# Which energies matter at a 4° twist?

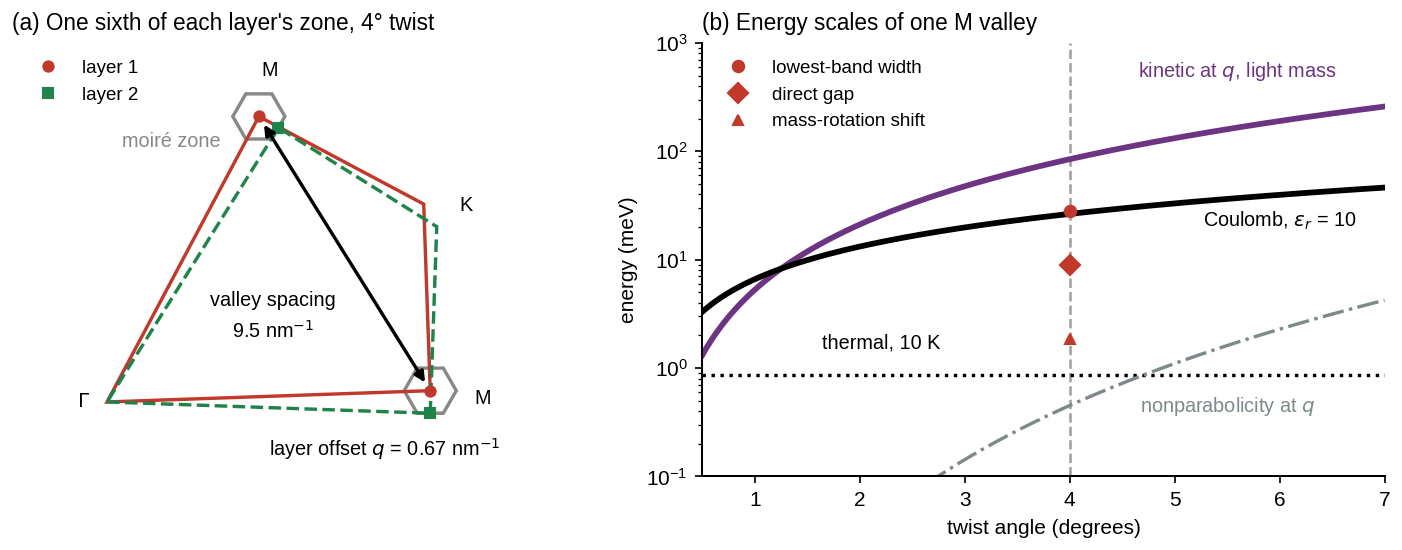

**Leilani:** In panel (b), at 4°, the purple curve is about three times as high as the black one. Motion beats repulsion, so we can treat the electrons as independent.

**Tomasz:** I don't think the figure says that. Purple is the kinetic energy of a free electron at $q$, the offset between the two layers' M points. The moiré fields break that motion into narrow bands, and an electron in the lowest band has only that band's width to work with. Find the red circle on the dashed line. Which curve is it on?

**Leilani:** The black one! So repulsion is as large as everything the band offers. And the diamond, the gap to the next band, is well below it, so repulsion could mix the bands too.

**Tomasz:** Yes, for $\epsilon_r = 10$. The markers come from an independent-electron model with round input values, not a particular compound. Those bands are only a starting point.

**Leilani:** Then what can we drop?

**Tomasz:** Nonparabolicity, the grey curve. At 4° it's about 2% of the Coulomb energy, and less at smaller twists.

**Leilani:** But it climbs faster than the black curve. At 7° I read about 4 meV against 46, so nearly a tenth. I'd put it back there.